\section*{Weighted Uns\"old sum rules from the addition theorem}

\subsection*{1. Premises and conventions}

A direction in space is the unit vector $\mathbf n=(\sin\theta\cos\phi,\,\sin\theta\sin\phi,\,\cos\theta)$, with polar angle $\theta$ and azimuth $\phi$. The area element of the unit sphere is $dS=\sin\theta\,d\theta\,d\phi$, and $\mathbf e_\theta$, $\mathbf e_\phi$ are the unit tangent vectors pointing towards increasing $\theta$ and $\phi$. Wherever a formula divides by $\sin\theta$, we take $0<\theta<\pi$. The angular gradient and the angular Laplacian are
\begin{equation}
\nabla_S=\mathbf e_\theta\,\partial_\theta+\frac{\mathbf e_\phi}{\sin\theta}\,\partial_\phi,
\qquad
\nabla_S^2=\frac{1}{\sin\theta}\,\partial_\theta\sin\theta\,\partial_\theta+\frac{1}{\sin^2\theta}\,\partial_\phi^2 .
\label{eq:grad}
\end{equation}

The degree $l$ is a non-negative integer, and every sum over $m$ runs from $-l$ to $l$. The spherical harmonics $Y_{lm}$ are orthonormal with respect to $dS$ and carry the Condon--Shortley phase. With a star for complex conjugation and a real function $\Theta_{lm}$, they satisfy
\begin{equation}
Y_{lm}=\Theta_{lm}(\theta)\,e^{im\phi},\qquad
Y_{l,-m}=(-1)^mY_{lm}^*,\qquad
\nabla_S^2Y_{lm}=-l(l+1)Y_{lm}.
\label{eq:props}
\end{equation}
The Legendre polynomial $P_l$ is the polynomial solution of
\begin{equation}
(1-x^2)P_l''(x)-2xP_l'(x)+l(l+1)P_l(x)=0,\qquad P_l(1)=1 .
\label{eq:legendre}
\end{equation}
A prime on $P_l$ means a derivative with respect to its argument, while a prime on an angle marks a second direction $\mathbf n'$. Our starting point is the addition theorem, valid for any two directions:
\begin{equation}
\sum_m Y_{lm}(\theta,\phi)\,Y_{lm}^*(\theta',\phi')=\frac{2l+1}{4\pi}\,P_l(x),
\label{eq:add}
\end{equation}
where $x$ is the cosine of the angle between them,
\begin{equation}
x=\mathbf n\cdot\mathbf n'=\cos\theta\cos\theta'+\sin\theta\sin\theta'\cos\Delta,
\qquad \Delta=\phi-\phi' .
\label{eq:x}
\end{equation}
We call the substitution $\theta'=\theta$, $\phi'=\phi$ \emph{coincidence} and denote its result by $[\,\cdots]_0$. From these premises we shall evaluate the sums over $m$ of $m^2|Y_{lm}|^2$, of $|\partial_\theta Y_{lm}|^2$ and of $|\nabla_SY_{lm}|^2$.

\subsection*{2. The unweighted sum}

\begin{quote}
\textbf{Predict.} Take \eqref{eq:add} at coincidence. How does the result depend on the direction?
\end{quote}

At coincidence $x=\cos^2\theta+\sin^2\theta=1$, and $P_l(1)=1$. The sum is therefore independent of direction, which is Uns\"old's theorem:
\begin{equation}
\sum_m|Y_{lm}|^2=\frac{2l+1}{4\pi}.
\label{eq:unsold}
\end{equation}
By \eqref{eq:props}, $|Y_{l,-m}|^2=|Y_{lm}|^2$. With the weight $m$, the terms $m$ and $-m$ cancel in pairs and the term $m=0$ is zero, so
\begin{equation}
\sum_m m\,|Y_{lm}|^2=0 .
\label{eq:odd}
\end{equation}

\begin{quote}
\textbf{Predict.} A derivative with respect to $\phi$ multiplies $Y_{lm}$ by $im$. Can you obtain the weight $m^2$ by differentiating \eqref{eq:unsold} twice?
\end{quote}

Each term $|Y_{lm}|^2=\Theta_{lm}^2$ is independent of $\phi$, so this attempt gives $0=0$. The factor $im$ from $Y_{lm}$ cancels the factor $-im$ from its conjugate, because the product rule adds the two. In \eqref{eq:add} the two harmonics depend on separate variables. Applying $\partial_\phi$ to the first and $\partial_{\phi'}$ to the second multiplies the factors, and $(im)(-im)=m^2$. We therefore differentiate first and go to coincidence afterwards.

\subsection*{3. One derivative on each direction}

Let each of $a$ and $b$ stand for $\theta$ or $\phi$, and let $b'$ be the primed partner of $b$. The sum in \eqref{eq:add} is finite and its terms are smooth, so we may differentiate term by term. On the right we use the chain rule and the product rule:
\begin{equation}
\begin{aligned}
&\sum_m \partial_aY_{lm}(\theta,\phi)\;\partial_{b'}Y_{lm}^*(\theta',\phi')\\
&\qquad=\frac{2l+1}{4\pi}\Big[P_l''(x)\,(\partial_ax)(\partial_{b'}x)+P_l'(x)\,\partial_a\partial_{b'}x\Big].
\end{aligned}
\label{eq:chain}
\end{equation}

\begin{quote}
\textbf{Predict.} The cosine $x$ takes its maximum value at coincidence. Which of the two terms in the bracket survives there?
\end{quote}

The first derivatives of \eqref{eq:x} are
\begin{equation}
\begin{aligned}
\partial_\theta x&=-\sin\theta\cos\theta'+\cos\theta\sin\theta'\cos\Delta,\\
\partial_{\theta'}x&=-\cos\theta\sin\theta'+\sin\theta\cos\theta'\cos\Delta,\\
\partial_\phi x&=-\partial_{\phi'}x=-\sin\theta\sin\theta'\sin\Delta .
\end{aligned}
\label{eq:first}
\end{equation}
All four vanish when $\theta'=\theta$ and $\Delta=0$. Since $P_l$ is a polynomial, $P_l''(1)$ is finite, and the first term of the bracket drops out. What remains is
\begin{equation}
\sum_m(\partial_aY_{lm})(\partial_bY_{lm})^*=\frac{2l+1}{4\pi}\,P_l'(1)\,\big[\partial_a\partial_{b'}x\big]_0 .
\label{eq:master}
\end{equation}
The right side is a product of a number that depends on $l$ and a geometrical factor that does not. We compute the two in turn.

\begin{quote}
\textbf{Predict.} Write the mixed derivative as $\partial_a\mathbf n\cdot\partial_{b'}\mathbf n'$. What are the lengths of the tangent vectors $\partial_\theta\mathbf n$ and $\partial_\phi\mathbf n$, and what is the angle between them?
\end{quote}

Differentiating the components of $\mathbf n$ gives $\partial_\theta\mathbf n=\mathbf e_\theta$ and $\partial_\phi\mathbf n=\sin\theta\,\mathbf e_\phi$. These vectors are perpendicular and have lengths $1$ and $\sin\theta$, so their scalar products are $1$, $\sin^2\theta$ and $0$. A second differentiation of \eqref{eq:first} gives the same values, with the arrows denoting coincidence:
\begin{equation}
\begin{aligned}
\partial_\theta\partial_{\theta'}x&=\sin\theta\sin\theta'+\cos\theta\cos\theta'\cos\Delta&&\longrightarrow\ 1,\\
\partial_\phi\partial_{\phi'}x&=\sin\theta\sin\theta'\cos\Delta&&\longrightarrow\ \sin^2\theta,\\
\partial_\theta\partial_{\phi'}x&=\cos\theta\sin\theta'\sin\Delta&&\longrightarrow\ 0 .
\end{aligned}
\label{eq:mixed}
\end{equation}
The second line has a positive sign because $\partial_{\phi'}\Delta=-1$ cancels the minus sign in $\partial_\phi x$.

\begin{quote}
\textbf{Predict.} The remaining unknown is $P_l'(1)$. Which value of $x$ removes the second derivative from Legendre's equation?
\end{quote}

At $x=1$ the coefficient $1-x^2$ vanishes, and \eqref{eq:legendre} reduces to $-2P_l'(1)+l(l+1)P_l(1)=0$. With $P_l(1)=1$ this gives
\begin{equation}
P_l'(1)=\frac{l(l+1)}{2}.
\label{eq:slope}
\end{equation}

\subsection*{4. The three sum rules}

\begin{quote}
\textbf{Predict.} Insert \eqref{eq:mixed} and \eqref{eq:slope} into \eqref{eq:master}, first for $a=b=\phi$ and then for $a=b=\theta$. Which of the two sums is independent of direction?
\end{quote}

For $a=b=\phi$, each term on the left is $|imY_{lm}|^2=m^2|Y_{lm}|^2$, and the geometrical factor is $\sin^2\theta$. The first rule is
\begin{equation}
\boxed{\ \sum_m m^2\,|Y_{lm}|^2=\frac{l(l+1)(2l+1)}{8\pi}\,\sin^2\theta\ }
\label{eq:rule1}
\end{equation}
For $a=b=\theta$ the geometrical factor is $1$, so the second rule has no angular dependence:
\begin{equation}
\boxed{\ \sum_m\left|\frac{\partial Y_{lm}}{\partial\theta}\right|^2=\frac{l(l+1)(2l+1)}{8\pi}\ }
\label{eq:rule2}
\end{equation}

\begin{quote}
\textbf{Predict.} Combine the two rules to find the sum of the squared angular gradients. What share comes from the azimuthal component?
\end{quote}

Because $\mathbf e_\theta$ and $\mathbf e_\phi$ are orthonormal, \eqref{eq:grad} gives
\begin{equation}
|\nabla_SY_{lm}|^2=|\partial_\theta Y_{lm}|^2+\frac{m^2}{\sin^2\theta}\,|Y_{lm}|^2 .
\label{eq:split}
\end{equation}
On summing over $m$, the denominator cancels the factor $\sin^2\theta$ in \eqref{eq:rule1}. The two components then contribute one half each, and the third rule is
\begin{equation}
\boxed{\ \sum_m|\nabla_SY_{lm}|^2=\frac{l(l+1)(2l+1)}{4\pi}\ }
\label{eq:rule3}
\end{equation}
The harmonics are smooth on the whole sphere, so this result extends to the poles by continuity. All three rules hold for every non-negative integer $l$, provided that the sum covers the complete set of $2l+1$ orthonormal harmonics.

\subsection*{5. Checks by independent routes}

\begin{quote}
\textbf{Predict.} Integrate \eqref{eq:rule1} and \eqref{eq:rule3} over the sphere. What must the left sides give, by normalisation and by the eigenvalue equation in \eqref{eq:props}?
\end{quote}

Each $|Y_{lm}|^2$ integrates to one, so the left side of \eqref{eq:rule1} becomes $\sum_m m^2$. On the right we need $\int\sin^2\theta\,dS=2\pi\int_0^\pi\sin^3\theta\,d\theta=8\pi/3$. The result is
\begin{equation}
\sum_m m^2=\frac{l(l+1)(2l+1)}{3},
\label{eq:squares}
\end{equation}
which is twice the sum of the first $l$ squares, as required.

For the third rule we integrate by parts. The sphere has no boundary, so Green's identity gives
\begin{equation}
\int|\nabla_SY_{lm}|^2\,dS=-\int Y_{lm}^*\nabla_S^2Y_{lm}\,dS=l(l+1).
\end{equation}
The $2l+1$ harmonics together give $l(l+1)(2l+1)$, which equals the right side of \eqref{eq:rule3} multiplied by the area $4\pi$.

For a check at each point, take $l=1$, where $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$ and $Y_{1,\pm1}=\mp\sqrt{3/8\pi}\,\sin\theta\,e^{\pm i\phi}$. The sum weighted by $m^2$ is $2\,(3/8\pi)\sin^2\theta$. The sum of squared polar derivatives is $(3/4\pi)(\sin^2\theta+\cos^2\theta)$. Both agree with the rules, whose common coefficient is $3/4\pi$ at $l=1$.

\subsection*{6. The probability current of a rotor in a magnetic field}

Consider a rigid linear rotor without spin, with moment of inertia $I$, whose axis points along $\mathbf n$. Its angular momentum operators are $\mathbf L^2=-\hbar^2\nabla_S^2$ and $L_z=-i\hbar\,\partial_\phi$. We give it the magnetic moment $g\mu_N\mathbf L/\hbar$, where $\mu_N$ is the nuclear magneton and $g$ is a signed rotational $g$ factor. In a static uniform field $B$ along $+z$, the model is defined by the Hamiltonian
\begin{equation}
H=\frac{\mathbf L^2}{2I}-\omega_BL_z,\qquad \omega_B=\frac{g\mu_NB}{\hbar}.
\label{eq:H}
\end{equation}
We write $J$ and $M$ in place of $l$ and $m$. The eigenfunctions are $Y_{JM}$, with energies
\begin{equation}
E_{JM}=E_J-\hbar\omega_BM,\qquad E_J=\frac{\hbar^2J(J+1)}{2I}.
\label{eq:levels}
\end{equation}
The velocity of the axis is the operator $\mathbf v=(i/\hbar)[H,\mathbf n]$. We define the probability current on the unit sphere, for a normalised wave function $\psi$, as $\mathbf j=\mathrm{Re}(\psi^*\mathbf v\psi)$.

\begin{quote}
\textbf{Predict.} Does the field term in \eqref{eq:H} commute with $\mathbf n$? Decide whether the expression for the current contains $B$ explicitly.
\end{quote}

The operator $L_z$ differentiates with respect to $\phi$, so it does not commute with $\mathbf n$. For any smooth real function $f$ of the direction, the product rule gives
\begin{equation}
\frac{i}{\hbar}[H,f]\,\psi=-\frac{i\hbar}{2I}\Big(\psi\,\nabla_S^2f+2\,\nabla_Sf\cdot\nabla_S\psi\Big)-\omega_B\,(\partial_\phi f)\,\psi .
\end{equation}
Multiply by $\psi^*$ and take the real part. The term containing $\nabla_S^2f$ is imaginary and drops out. Now let $f$ be each Cartesian component of $\mathbf n$ in turn. The scalar product of $\nabla_Sf$ with a tangent vector is then that Cartesian component of the vector, and $\partial_\phi\mathbf n=\sin\theta\,\mathbf e_\phi$. Hence
\begin{equation}
\mathbf j=\frac{\hbar}{I}\,\mathrm{Im}\big(\psi^*\nabla_S\psi\big)-\omega_B\sin\theta\,|\psi|^2\,\mathbf e_\phi .
\label{eq:current}
\end{equation}
This current conserves probability: the Schr\"odinger equation gives $\partial_t|\psi|^2=-(\hbar/I)\,\mathrm{Im}(\psi^*\nabla_S^2\psi)+\omega_B\,\partial_\phi|\psi|^2$, which is $-\nabla_S\cdot\mathbf j$.

For $\psi=Y_{JM}$ the polar component vanishes, because $Y_{JM}^*\partial_\theta Y_{JM}$ is real. The azimuthal component is
\begin{equation}
j_\phi^{(M)}=\left(\frac{\hbar M}{I\sin\theta}-\omega_B\sin\theta\right)|Y_{JM}|^2 .
\label{eq:jM}
\end{equation}

\subsection*{7. A thermal manifold with populations linear in $M$}

Fix $J$ and take an incoherent mixture of its $2J+1$ states at temperature $T$, with probabilities $p_M$ normalised to one within this manifold. By \eqref{eq:levels}, the Boltzmann weights are proportional to $e^{\epsilon M}$, where $\epsilon=\hbar\omega_B/k_BT$ and $k_B$ is Boltzmann's constant. Since $\sum_MM=0$, their sum is $2J+1$ to first order in $\epsilon$. To that order,
\begin{equation}
p_M=\frac{1+\epsilon M}{2J+1}.
\label{eq:pop}
\end{equation}
We adopt these linear populations, with $|\epsilon|J\ll1$, as the premise for what follows. The density $\rho$ and the current $j_\phi$ of the mixture are the averages of $|Y_{JM}|^2$ and $j_\phi^{(M)}$ with the weights $p_M$.

\begin{quote}
\textbf{Predict.} Which of \eqref{eq:unsold}, \eqref{eq:odd} and \eqref{eq:rule1} enter the density, and which enter the current? Does the field make the density anisotropic?
\end{quote}

In the density, the constant part of $p_M$ calls for \eqref{eq:unsold}, and the linear part gives zero by \eqref{eq:odd}. Thus $\rho=1/4\pi$, with or without the field. The first term of the current has an extra factor $M$, so the roles change. Its constant part vanishes by \eqref{eq:odd}, and its linear part calls for the first weighted rule:
\begin{equation}
j_\phi^{\mathrm{pop}}=\frac{\hbar\,\epsilon}{I\,(2J+1)\sin\theta}\sum_MM^2|Y_{JM}|^2=\frac{\hbar\,\epsilon\,J(J+1)}{8\pi I}\,\sin\theta .
\label{eq:jpop}
\end{equation}
To check the coefficient, integrate $I\sin\theta\,j_\phi^{\mathrm{pop}}$ over the sphere. The result, $\hbar\epsilon J(J+1)/3$, equals $\langle L_z\rangle=\hbar\sum_Mp_MM$ as evaluated from \eqref{eq:squares}.

The second term of \eqref{eq:jM} averages to $-\omega_B\rho\sin\theta$, which is also of first order in $B$. Adding the two terms and using $\hbar\epsilon J(J+1)/2I=\omega_BE_J/k_BT$, we obtain
\begin{equation}
\boxed{\ j_\phi=\frac{\Omega_J}{4\pi}\,\sin\theta,\qquad \Omega_J=\omega_B\left(\frac{E_J}{k_BT}-1\right)\ }
\label{eq:result}
\end{equation}

\begin{quote}
\textbf{Predict.} Divide the current by the density. Do different latitudes circulate at different angular velocities, and can the circulation reverse as $J$ increases?
\end{quote}

The flow velocity is $j_\phi/\rho=\Omega_J\sin\theta$, and a circle of latitude has radius $\sin\theta$. Every latitude therefore circulates at the same angular velocity $\Omega_J$. The probability crossing a meridian from pole to pole per unit time, counted towards increasing $\phi$, is
\begin{equation}
\Phi_J=\int_0^\pi j_\phi\,d\theta=\frac{\Omega_J}{2\pi}.
\label{eq:flux}
\end{equation}
The sign of $\Omega_J$ changes where $E_J=k_BT$. Solving this quadratic equation for a continuous $J$ gives
\begin{equation}
J_0=\frac12\left(\sqrt{1+\frac{8Ik_BT}{\hbar^2}}-1\right).
\label{eq:J0}
\end{equation}
Manifolds with $J>J_0$ circulate with the sign of $\omega_B$, and those with $J<J_0$ circulate with the opposite sign.

\subsection*{8. Numerical illustration: a model of CO}

Model carbon monoxide by point masses $m_{\mathrm C}=12$ amu and $m_{\mathrm O}=16$ amu, with an assumed bond length $r=0.11$ nm and an assumed rotational $g$ factor $g=-0.3$. The numbers below belong to this model. Take the manifold $J=15$ at $T=300$ K in a field $B=1$ T.

The moment of inertia is
\begin{equation}
I=\frac{m_{\mathrm C}m_{\mathrm O}}{m_{\mathrm C}+m_{\mathrm O}}\,r^2=1.38 \times 10^{-46}\ \mathrm{kg\,m^2}.
\end{equation}
Equation \eqref{eq:levels} gives $E_J=60.5$ meV, so $E_J/k_BT=2.34$, and \eqref{eq:J0} gives $J_0=9.64$. The field sets $\omega_B=-1.44 \times 10^{7}\ \mathrm{s^{-1}}$ and $\epsilon=-3.66 \times 10^{-7}$. Then $|\epsilon|J=5.49 \times 10^{-6}$, which meets the premise of \eqref{eq:pop}.

\begin{quote}
\textbf{Predict.} From the sign of $g$ and the position of $J$ relative to $J_0$, find the sense of the circulation as seen from the positive $z$ axis.
\end{quote}

Since $g$ is negative, states of negative $M$ are the more populated. The population imbalance contributes $\omega_BE_J/k_BT=-3.36 \times 10^{7}\ \mathrm{s^{-1}}$ to the angular velocity. The explicit field term contributes $-\omega_B=1.44 \times 10^{7}\ \mathrm{s^{-1}}$, which is opposite in sign and smaller in magnitude. Their sum is
\begin{equation}
\Omega_J=-1.92 \times 10^{7}\ \mathrm{s^{-1}}.
\end{equation}
By \eqref{eq:result}, the current vanishes at the poles and has its largest magnitude at the equator, where $j_\phi=-1.53 \times 10^{6}\ \mathrm{s^{-1}}$ per radian of meridian. By \eqref{eq:flux}, the total probability flux through a meridian is $\Phi_J=-3.06 \times 10^{6}\ \mathrm{s^{-1}}$. The negative sign means that the uniform distribution of the molecular axis circulates towards decreasing $\phi$, clockwise as seen from the positive $z$ axis.

The plot below shows $\Omega_J$ and its two contributions against $J$, treated as continuous, for the same model at $T=300$ K and $B=1$ T. The explicit field term is positive and independent of $J$, while the population term is negative and grows in magnitude as $J(J+1)$. They cancel at $J_0=9.64$, so the manifolds below $J_0$ circulate counterclockwise and those above it, including $J=15$, clockwise.

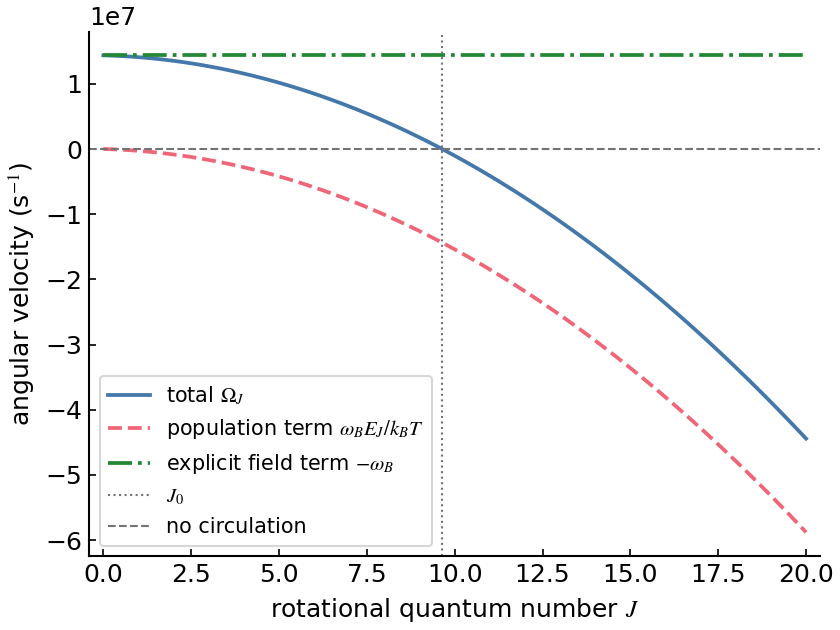

